# Hold-capacitor noise floor behind a column gain

## Question

A low-light silicon image sensor reads each pixel twice, once after reset and once after charge transfer. A column amplifier of voltage gain $G$ drives two hold capacitors of equal capacitance $C_S$. One stores the amplified reset level, the other the amplified signal level, and their difference is the output.

(a) Derive the input-referred rms noise of the hold capacitors from the thermal noise spectrum of the sampling switches.

(b) Derive it again from the equilibrium distribution of the stored charges.

(c) Evaluate it for $C_S=$ 2 pF, $G=$ 16 and $T=$ 300 K, and find how the column gain sets the total noise.

(d) State what each route assumes.

## Conventions

The conversion gain $A_{cg}>0$ is the magnitude of the voltage change at the column, before the amplifier, per electron collected in the pixel. Its unit is volts per electron. Collected electrons lower the column voltage, and $G$ is positive. If $u_r$ and $u_s$ are the noiseless amplifier outputs for reset and signal, then $N$ collected electrons give

$$u_r-u_s=GA_{cg}N .$$

The held voltages are $V_1$ (reset) and $V_2$ (signal). The output and the electron number inferred from it are

$$D=V_1-V_2,\qquad \hat N=\frac{D}{GA_{cg}} .$$

The quantity sought is the standard deviation $\sigma_h$ of $\hat N$ caused by thermal noise in the sampling of the two capacitors. Noise from the pixel and the amplifier is a separate contribution and enters in part (c). Spectral densities are one-sided, so a variance is an integral over $0<f<\infty$. Angle brackets denote averages over repeated readouts at fixed $N$.

The result to be derived is

$$\boxed{\;\sigma_h=\frac{1}{GA_{cg}}\sqrt{\frac{2k_BT}{C_S}}\;}$$

## (a) First derivation: noise spectrum of the switches

**Step 1: circuit equation.** While a switch is closed it is a resistance $R$ between the amplifier output $u$ and the capacitor. Its thermal noise is a series voltage source $e(t)$ of zero mean. Equating the current through $R$ to the charging current gives

$$RC_S\frac{dV}{dt}+V=u+e(t).$$

The equation is linear, so $V$ is the sum of a noiseless part and a noise part $v$. After settling, the noiseless part equals $u$. The noise part obeys

$$RC_S\frac{dv}{dt}+v=e(t).$$

**Step 2: transfer function.** For a component of frequency $f$, the derivative becomes a factor $2\pi i f$. Hence

$$H(f)=\frac{1}{1+2\pi i fRC_S},\qquad |H(f)|^2=\frac{1}{1+(2\pi fRC_S)^2}.$$

**Step 3: variance on one capacitor.** Nyquist's theorem in its classical form gives the source the density $S_e=4k_BTR$. Therefore

$$\langle v^2\rangle=\int_0^\infty\frac{4k_BTR}{1+(2\pi fRC_S)^2}\,df .$$

With $y=2\pi fRC_S$ and $df=dy/(2\pi RC_S)$,

$$\langle v^2\rangle=\frac{4k_BTR}{2\pi RC_S}\int_0^\infty\frac{dy}{1+y^2}
=\frac{2k_BT}{\pi C_S}\cdot\frac{\pi}{2}=\frac{k_BT}{C_S}.$$

The resistance cancels: the density is proportional to $R$, while the equivalent noise bandwidth is $1/(4RC_S)$.

**Step 4: sampling.** The switch opens at one instant, after which no current flows and the capacitor keeps its voltage. The noise is stationary before that instant, so the held value has the variance found in Step 3. The two held voltages are

$$V_1=u_r+v_1,\qquad V_2=u_s+v_2,\qquad \langle v_1^2\rangle=\langle v_2^2\rangle=\frac{k_BT}{C_S}.$$

**Step 5: subtraction.** The output is

$$D=GA_{cg}N+v_1-v_2 .$$

Each $v_j$ is a linear response to the noise source of its own switch. The two sources are uncorrelated and have zero mean, so $\langle v_1v_2\rangle=0$. It follows that

$$\operatorname{Var}D=\langle v_1^2\rangle+\langle v_2^2\rangle-2\langle v_1v_2\rangle=\frac{2k_BT}{C_S}.$$

Subtraction cancels an offset common to $u_r$ and $u_s$, but it adds the variances of the two sampling errors.

**Step 6: reference to the input.** One electron changes $D$ by $GA_{cg}$. Dividing $D$ by this constant divides its variance by the square:

$$\operatorname{Var}\hat N=\frac{2k_BT}{C_SG^2A_{cg}^2}.$$

The square root is the boxed result.

## (b) Second derivation: equilibrium distribution of the charges

This route uses neither a resistance nor a spectrum.

**Step 1: energy of a connected capacitor.** Let $q$ be the charge on a capacitor connected to a source at fixed voltage $u$. Charging stores the reversible work $q^2/(2C_S)$, and the source gives up the energy $uq$. Up to a constant, the free energy of capacitor and source at given $q$ is

$$F(q)=\frac{q^2}{2C_S}-uq=\frac{(q-C_Su)^2}{2C_S}-\frac{C_Su^2}{2}.$$

**Step 2: normalisation.** In equilibrium at temperature $T$, the probability density of $q$ is $e^{-F(q)/k_BT}/Z(u)$. The completed square makes the normalisation a Gaussian integral:

$$Z(u)=\int_{-\infty}^{\infty}e^{-F(q)/k_BT}\,dq=\sqrt{2\pi C_Sk_BT}\;\exp\!\left(\frac{C_Su^2}{2k_BT}\right).$$

**Step 3: generating function of one held voltage.** The held voltage is $V=q/C_S$. Multiplying the Boltzmann factor by $e^{\lambda q/C_S}$ has the same effect as replacing $u$ by $u+\lambda k_BT/C_S$. Hence

$$\left\langle e^{\lambda V}\right\rangle=\frac{Z(u+\lambda k_BT/C_S)}{Z(u)}
=\exp\!\left(\lambda u+\frac{\lambda^2k_BT}{2C_S}\right).$$

**Step 4: opening the switches.** The equilibrium density does not depend on the conductance of the switch. Lowering that conductance to zero therefore leaves the density unchanged, provided the opening adds no charge and does not alter $F(q)$. The reset capacitor is isolated first and keeps its charge $q_1$. The free energy that governs $q_2$ contains $u_s$ but not $q_1$. The joint density is thus a product, and the charges are independent.

**Step 5: generating function of the electron number.** Write $\lambda=s/(GA_{cg})$. Since $s\hat N=\lambda V_1-\lambda V_2$, independence gives

$$\left\langle e^{s\hat N}\right\rangle
=\left\langle e^{\lambda V_1}\right\rangle\left\langle e^{-\lambda V_2}\right\rangle
=\exp\!\left(\lambda(u_r-u_s)+\frac{\lambda^2k_BT}{C_S}\right).$$

Inserting $u_r-u_s=GA_{cg}N$ yields

$$\ln\left\langle e^{s\hat N}\right\rangle=sN+s^2\,\frac{k_BT}{C_SG^2A_{cg}^2}.$$

**Step 6: mean and variance.** The first derivative at $s=0$ is the mean, $\langle\hat N\rangle=N$. The second derivative is the variance:

$$\operatorname{Var}\hat N=\frac{2k_BT}{C_SG^2A_{cg}^2}.$$

Its square root is again the boxed result. The logarithm is quadratic in $s$, so this route also shows that the error $\hat N-N$ is Gaussian.

## (c) Numerical result and role of the gain

**Hold noise.** The conversion gain is an assumed model parameter, $A_{cg}=$ 0.1 mV per electron. The calculation runs as follows:

- The rms noise of one held voltage is $\sqrt{k_BT/C_S}=$ 0.0455 mV.
- The rms noise of the difference is $\sqrt{2k_BT/C_S}=$ 0.0644 mV.
- One collected electron changes the difference by $GA_{cg}=$ 1.60 mV.
- The input-referred noise is $\sigma_h=$ 0.0402 electrons rms.

**Check in charge units.** The difference of the two stored charges has an rms noise of $\sqrt{2k_BTC_S}/e=$ 803 elementary charges, where $e$ is the elementary charge. One collected electron changes that difference by $GA_{cg}C_S/e=$ 2.00 × 10⁴ elementary charges. The quotient is 0.0402 electrons, in agreement with the voltage calculation.

**Gain against capacitance.** At fixed $T$ and $A_{cg}$, the hold noise depends on the product $C_SG^2$. With $G=1$, the same $\sigma_h$ would require hold capacitors of 512 pF each.

**Total noise.** Let $\sigma_p$ be the rms noise in electrons that enters before the gain, taken for the difference of the two samples. The gain multiplies this noise and the signal alike, so $\sigma_p$ is unchanged by reference to the input. Take it as independent of $G$ and uncorrelated with the hold noise. With $\sigma_1=\sqrt{2k_BT/C_S}/A_{cg}$, the hold noise at unit gain,

$$\sigma_{tot}=\sqrt{\sigma_p^2+\frac{\sigma_1^2}{G^2}}\;\longrightarrow\;\sigma_p\qquad(G\to\infty).$$

The gain lowers the hold-capacitor term, while $\sigma_p$ remains as the floor of the total. For an assumed $\sigma_p=$ 0.5 electrons, the model gives:

| Column gain | Hold noise (electrons rms) | Total noise (electrons rms) | Misrounding probability, hold noise alone |
|---|---|---|---|
| 1 | 0.644 | 0.815 | 0.437 |
| 4 | 0.161 | 0.525 | 0.00189 |
| 16 | 0.0402 | 0.502 | 1.79 × 10⁻³⁵ |

The last column is the probability that $\hat N$ differs from $N$ by more than half an electron, so that rounding to the nearest integer gives a wrong count. From the Gaussian distribution in part (b), it is

$$P=\operatorname{erfc}\!\left(\frac{1}{2\sqrt2\,\sigma_h}\right).$$

**Sufficient gain.** The hold variance falls to $1/100$ of the variance entering before the gain when $\sigma_1/G=\sigma_p/10$. This gives

$$G_*=\frac{10\,\sigma_1}{\sigma_p},$$

which is 12.9 for the assumed values. The stated gain of 16 exceeds it.

The total noise levels off at $\sigma_p$ as the column gain rises, while the hold noise keeps falling as $1/G$ and lies a factor of ten below $\sigma_p$ at $G_*$. Both are plotted against $G$ for $C_S=$ 2 pF, $T=$ 300 K, $A_{cg}=$ 0.1 mV per electron and $\sigma_p=$ 0.5 electrons.

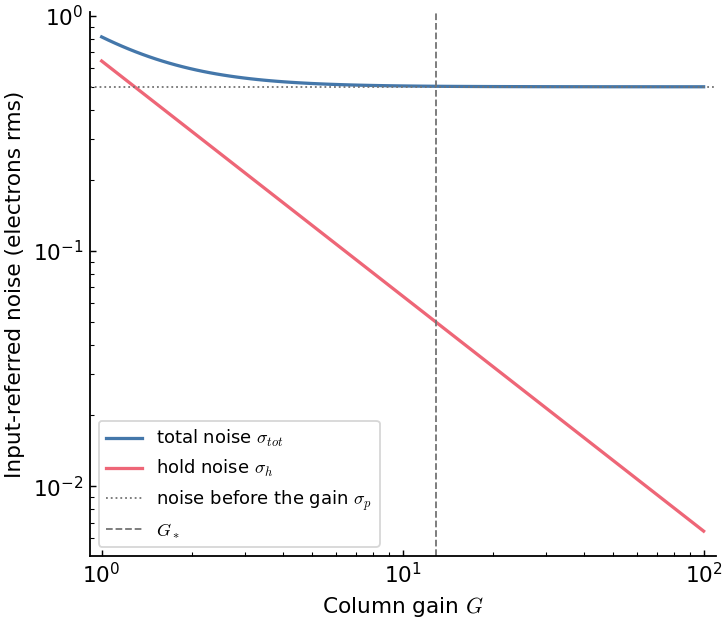

## (d) What each route assumes

**Both routes assume:**

- The capacitors are linear, equal and at the same temperature $T$.
- The amplifier output acts as an ideal voltage source. Its own noise is counted in a separate term.
- Each capacitor has settled before its switch opens.
- Opening a switch injects no charge, and the held charge does not leak before readout.
- The difference is formed without attenuation or further noise.
- $G$ and $A_{cg}$ are constant over the signal range.

**The spectral route (a) also assumes:**

- The closed switch is a constant ohmic resistance with the classical density $4k_BTR$ at all frequencies in the integral.
- The switch opens in a time much shorter than $RC_S$, so the held voltage is an instantaneous sample of the stationary noise.
- The noise sources of the two switches are uncorrelated.

**The equilibrium route (b) also assumes:**

- Each connected capacitor reaches thermal equilibrium with a reservoir at $T$, and the Boltzmann distribution applies to its charge.
- The charge may be treated as continuous. Its rms width on one capacitor is $\sqrt{k_BTC_S}/e=$ 568 elementary charges, more than a hundred steps of the discrete charge.
- The free energy has no term that couples $q_1$ to $q_2$, and $u_s$ does not depend on $q_1$. Independence of the two errors then follows.

Route (a) obtains the variance from a dissipative element whose resistance cancels. Route (b) obtains the full distribution from the stored energy and needs no value or model of the resistance.